\section{Two limits of dissociative diffusion and their inversion}

\subsection{Model}

In dissociative diffusion an interstitial metal atom becomes substitutional by capturing a vacancy, $\mathrm{M}_i+V\rightleftharpoons\mathrm{M}_s$. The five parameters of this mechanism, three equilibrium concentrations and two diffusivities, are inferred below for a model of copper in germanium, from readings on a highly dislocated block, a dislocation-free reference wafer and a copper-saturated sample.

The premises are as follows. All anneals take place at the same uniform temperature, and the defects are dilute. Interstitials and vacancies diffuse along the depth $x$ with constant coefficients $D_i$ and $D_V$, without electric drift; substitutional atoms are immobile. Dislocations neither trap nor conduct metal, but supply vacancies at the net rate $k(C_V^{\mathrm{eq}}-C_V)$ per unit volume, where $C$ denotes a number density and $k$ is a rate constant.

Each reaction event removes one interstitial and one vacancy and creates one substitutional atom. It therefore leaves the sums $C_i+C_s$ and $C_V+C_s$ unchanged, and these obey
\begin{equation}
\partial_t(C_i+C_s)=D_i\,\partial_x^2C_i ,
\label{eq:metal}
\end{equation}
\begin{equation}
\partial_t(C_V+C_s)=D_V\,\partial_x^2C_V+k(C_V^{\mathrm{eq}}-C_V).
\label{eq:vac}
\end{equation}
The reaction is taken to be fast enough for local equilibrium. With $u=C_i/C_i^{\mathrm{eq}}$, $v=C_V/C_V^{\mathrm{eq}}$ and $s=C_s/C_s^{\mathrm{eq}}$, where the equilibrium values refer to the copper-saturated crystal, the law of mass action reads
\begin{equation}
s=uv .
\label{eq:mass}
\end{equation}
The surfaces hold $u=v=1$. Each crystal starts free of metal, with $v=1$.

\subsection{The two limits}

\emph{Equilibrium vacancies.} In the highly dislocated block let $k\to\infty$, so that Eq.~\eqref{eq:vac} enforces $v=1$. Equation~\eqref{eq:mass} gives $s=u$, and Eq.~\eqref{eq:metal} becomes $(C_i^{\mathrm{eq}}+C_s^{\mathrm{eq}})\,\partial_t s=D_iC_i^{\mathrm{eq}}\,\partial_x^2s$. The effective diffusivity and the profile in a semi-infinite block are
\begin{equation}
D_1=\frac{D_iC_i^{\mathrm{eq}}}{C_i^{\mathrm{eq}}+C_s^{\mathrm{eq}}},
\qquad
s=\operatorname{erfc}\frac{x}{2\sqrt{D_1t}} .
\label{eq:one}
\end{equation}
No vacancy parameter appears, so these must come from the reference wafer.

\emph{Saturated interstitials.} In the wafer, of thickness $2L$, set $k=0$ and let $D_i$ be so large that interstitials saturate it before the vacancies move. Then $u=1$ and $s=v$. During the filling, Eq.~\eqref{eq:vac} keeps $C_V+C_s$ at its initial value $C_V^{\mathrm{eq}}$, so the interior acquires a plateau
\begin{equation}
s_0=\frac{C_V^{\mathrm{eq}}}{C_V^{\mathrm{eq}}+C_s^{\mathrm{eq}}} .
\label{eq:plateau}
\end{equation}
Afterwards Eq.~\eqref{eq:vac} reads $(C_V^{\mathrm{eq}}+C_s^{\mathrm{eq}})\,\partial_t s=D_VC_V^{\mathrm{eq}}\,\partial_x^2s$. While the layers growing from the two faces remain separate,
\begin{equation}
D_2=\frac{D_VC_V^{\mathrm{eq}}}{C_V^{\mathrm{eq}}+C_s^{\mathrm{eq}}},
\qquad
s=s_0+(1-s_0)\operatorname{erfc}\frac{x}{2\sqrt{D_2t}} .
\label{eq:two}
\end{equation}
In each limit the effective diffusivity is that of the controlling species multiplied by the mobile fraction of the corresponding sum.

\subsection{Data}

The readings in Table~\ref{tab:data} are made up for this exercise, so the inferred parameters belong to the model and are not properties of real germanium. The block is annealed for $t_1=900$~s and read at the depth $x_1=1.50$~mm. The wafer, with $L=1.00$~mm, is annealed for $t_2=14400$~s and read at $x_2=0.25$~mm and at its mid-plane. A third sample is annealed to saturation. The readings are taken to represent the concentrations at the anneal temperature. Their errors are independent, with relative standard uncertainties $\sigma_X$; depths and times carry no error.

\begin{table}[ht]
\centering
\caption{Readings made up for the exercise.}
\label{tab:data}
\begin{tabular}{llcc}
\hline
$X$ & Quantity & Value (cm$^{-3}$) & $\sigma_X$ (\%)\\
\hline
$N$ & total copper, saturated sample & $1.20 \times 10^{16}$ & $1$\\
$S$ & $C_s$, saturated sample & $1.00 \times 10^{16}$ & $1$\\
$A$ & $C_s$, dislocated block at $x_1$ & $2.2 \times 10^{15}$ & $3$\\
$B$ & $C_s$, wafer at $x_2$ & $3.2 \times 10^{15}$ & $3$\\
$P$ & $C_s$, wafer at mid-plane & $3.8 \times 10^{14}$ & $5$\\
\hline
\end{tabular}
\end{table}

\subsection{Inversion}

The saturated sample gives $N=C_i^{\mathrm{eq}}+C_s^{\mathrm{eq}}$ and $S=C_s^{\mathrm{eq}}$, and the plateau gives $P=Ss_0$. With Eq.~\eqref{eq:plateau},
\begin{equation}
C_i^{\mathrm{eq}}=N-S,
\qquad
C_V^{\mathrm{eq}}=\frac{SP}{S-P} .
\label{eq:conc}
\end{equation}
The profiles in Eqs.~\eqref{eq:one} and \eqref{eq:two} fix the reduced depths $z_j=x_j/(2\sqrt{D_jt_j})$ through
\begin{equation}
\operatorname{erfc}z_1=\frac{A}{S},
\qquad
\operatorname{erfc}z_2=\frac{B-P}{S-P} .
\label{eq:roots}
\end{equation}
Since erfc falls monotonically from 1 to 0 on the positive axis, each equation has one positive root when $0<A<S$ and $P<B<S$. The roots are $z_1=0.867$ and $z_2=0.743$. The diffusivities follow as
\begin{equation}
D_j=\frac{x_j^2}{4z_j^2t_j},
\qquad
D_i=D_1\frac{N}{N-S},
\qquad
D_V=D_2\frac{S}{P} .
\label{eq:diff}
\end{equation}
Table~\ref{tab:res} lists the results. The effective diffusivity of the dislocated block is $420$ times that of the wafer, yet it is lower than $D_i$ by a factor of $6.0$.

\subsection{Propagation of errors}

Write $\epsilon_X=\delta X/X$ and work to first order. Differentiating $\operatorname{erfc}z=r$ gives $\delta z=-\tfrac12\sqrt{\pi}\,e^{z^2}\operatorname{erfc}(z)\,\delta\ln r$. Because $\delta\ln D_j=-2\,\delta z_j/z_j$, a relative error in $r$ reaches the effective diffusivity multiplied by
\begin{equation}
g(z)=\frac{\sqrt{\pi}\,e^{z^2}\operatorname{erfc}z}{z}
=\frac{2}{z}\int_0^\infty e^{-y^2-2zy}\,dy .
\label{eq:gain}
\end{equation}
The integral shows that $g$ decreases with $z$: at equal relative error in $r$, a deeper reading fixes $D_j$ better. Here $g_1=g(z_1)=0.954$ and $g_2=g(z_2)=1.21$.

Define $q=S/(N-S)=5$, $w=P/(S-P)=0.0395$ and $b=P/(B-P)=0.135$. Equation~\eqref{eq:roots} then yields
\begin{equation}
\begin{aligned}
\delta\ln D_1&=g_1(\epsilon_A-\epsilon_S),\\
\delta\ln D_2&=g_2\left[(1+b)\epsilon_B-(1+w)\epsilon_S-(b-w)\epsilon_P\right],
\end{aligned}
\label{eq:erreff}
\end{equation}
and Eqs.~\eqref{eq:conc} and \eqref{eq:diff} give
\begin{equation}
\begin{aligned}
\delta\ln C_i^{\mathrm{eq}}&=(1+q)\epsilon_N-q\epsilon_S,\\
\delta\ln D_i&=g_1\epsilon_A+(q-g_1)\epsilon_S-q\epsilon_N,\\
\delta\ln C_V^{\mathrm{eq}}&=(1+w)\epsilon_P-w\epsilon_S,\\
\delta\ln D_V&=g_2(1+b)\epsilon_B+\left[1-g_2(1+w)\right]\epsilon_S
-\left[1+g_2(b-w)\right]\epsilon_P .
\end{aligned}
\label{eq:errpar}
\end{equation}
The coefficients sum to zero for each diffusivity and to one for each concentration. A calibration error common to all five readings would thus rescale the concentrations and leave the diffusivities unchanged.

For two parameters with $\delta\ln p=\sum_Xa_X\epsilon_X$ and $\delta\ln p'=\sum_Xa'_X\epsilon_X$, independence of the errors gives
\begin{equation}
\operatorname{cov}(\ln p,\ln p')=\sum_Xa_Xa'_X\sigma_X^2 .
\label{eq:cov}
\end{equation}
Setting $p'=p$ and taking the square root gives the uncertainties in Table~\ref{tab:res}.

\begin{table}[ht]
\centering
\caption{Inferred model parameters and their relative standard uncertainties.}
\label{tab:res}
\begin{tabular}{lclc}
\hline
Parameter & Value & Unit & Uncertainty (\%)\\
\hline
$C_s^{\mathrm{eq}}$ & $1.00 \times 10^{16}$ & cm$^{-3}$ & $1.0$\\
$C_i^{\mathrm{eq}}$ & $2.0 \times 10^{15}$ & cm$^{-3}$ & $7.8$\\
$C_V^{\mathrm{eq}}$ & $4.0 \times 10^{14}$ & cm$^{-3}$ & $5.2$\\
$D_1$ & $8.3 \times 10^{-6}$ & cm$^2$/s & $3.0$\\
$D_2$ & $1.96 \times 10^{-8}$ & cm$^2$/s & $4.4$\\
$D_i$ & $5.0 \times 10^{-5}$ & cm$^2$/s & $7.0$\\
$D_V$ & $5.2 \times 10^{-7}$ & cm$^2$/s & $6.9$\\
$D_iC_i^{\mathrm{eq}}$ & $9.97 \times 10^{10}$ & cm$^{-1}$s$^{-1}$ & $3.2$\\
$D_VC_V^{\mathrm{eq}}$ & $2.04 \times 10^{8}$ & cm$^{-1}$s$^{-1}$ & $4.2$\\
\hline
\end{tabular}
\end{table}

The factor $q$ amplifies errors because $C_i^{\mathrm{eq}}$ is a difference of two readings. It enters $C_i^{\mathrm{eq}}$ and $D_i$ with opposite signs, and their correlation coefficient is $-0.91$. It cancels in their product,
\begin{equation}
\delta\ln(D_iC_i^{\mathrm{eq}})=g_1(\epsilon_A-\epsilon_S)+\epsilon_N .
\label{eq:prod}
\end{equation}
Likewise $\epsilon_P$ enters $C_V^{\mathrm{eq}}$ and $D_V$ with opposite signs, and their correlation coefficient is $-0.80$. Each product is better determined than either of its factors.

\subsection{Consistency of the limits}

For the block, putting $v=1$ in every term of Eq.~\eqref{eq:vac} except the source gives the leading vacancy deficit, $kC_V^{\mathrm{eq}}(1-v)=S\,\partial_ts$. By Eq.~\eqref{eq:one}, $t\,\partial_ts=ze^{-z^2}/\sqrt{\pi}$ with $z=x/(2\sqrt{D_1t})$, which peaks at $z=1/\sqrt2$. To this order,
\begin{equation}
1-v\le\frac{S}{\sqrt{2\pi e}\,kC_V^{\mathrm{eq}}t} .
\label{eq:defv}
\end{equation}
With the assumed law $k=\rho D_V$ and an assumed dislocation density $\rho=1.0 \times 10^{7}$~cm$^{-2}$, this bound is $0.13$\,\% at $t_1$.

For the wafer, putting $u=1$ on the left of Eq.~\eqref{eq:metal} gives $D_iC_i^{\mathrm{eq}}\,\partial_x^2u=SD_2\,\partial_x^2s$. Integrating twice, with $u=s=1$ on both faces, gives the leading interstitial deficit
\begin{equation}
1-u=\frac{SD_2(1-s)}{D_iC_i^{\mathrm{eq}}}\le\frac{(S-P)D_2}{ND_1}=0.19\,\% .
\label{eq:defu}
\end{equation}
The time scale of filling is the uptake per unit area, $L(C_i^{\mathrm{eq}}+P)$, divided by the flux $D_iC_i^{\mathrm{eq}}/L$, namely $t_f=240$~s. Hence $t_f/t_2=1.7$\,\%, and the vacancy motion during filling is measured by $D_Vt_f/L^2=1.2$\,\%. The tails from the two faces add $2(S-P)\operatorname{erfc}(z_2L/x_2)$ to the mid-plane concentration, which is $0.13$\,\% of $P$. All five measures lie below $2$\,\%, so the inferred parameters are consistent with the limits used to obtain them.

The substitutional fraction $s$ is plotted against depth for the inferred parameters, in the block at $t_1=900$~s and in the wafer at $t_2=14400$~s, together with the readings $A/S$, $B/S$ and $P/S$ that fix the curves. The block profile falls on the scale $2\sqrt{D_1t_1}=1.7$~mm, and the wafer profile, despite the longer anneal, on the scale $2\sqrt{D_2t_2}=0.34$~mm. The wafer curve includes the layers from both faces: it levels off at $s_0=0.038$ around the mid-plane, $x=1.00$~mm, and rises again towards the far face, which lies beyond the plotted range.

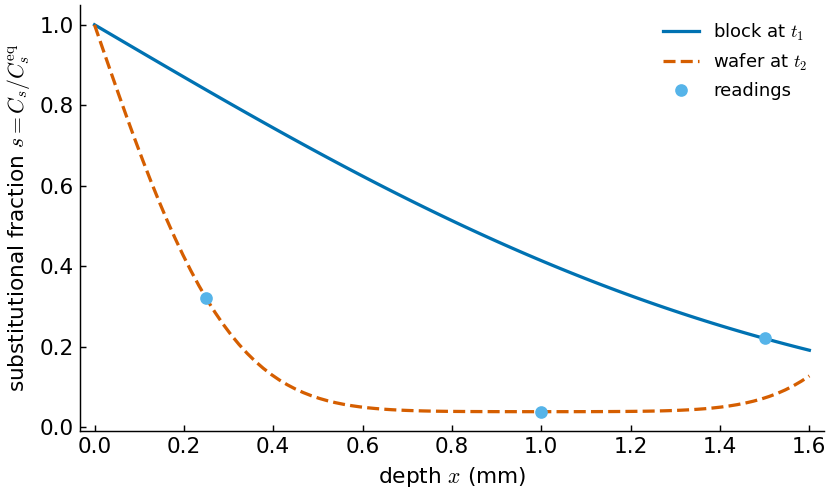

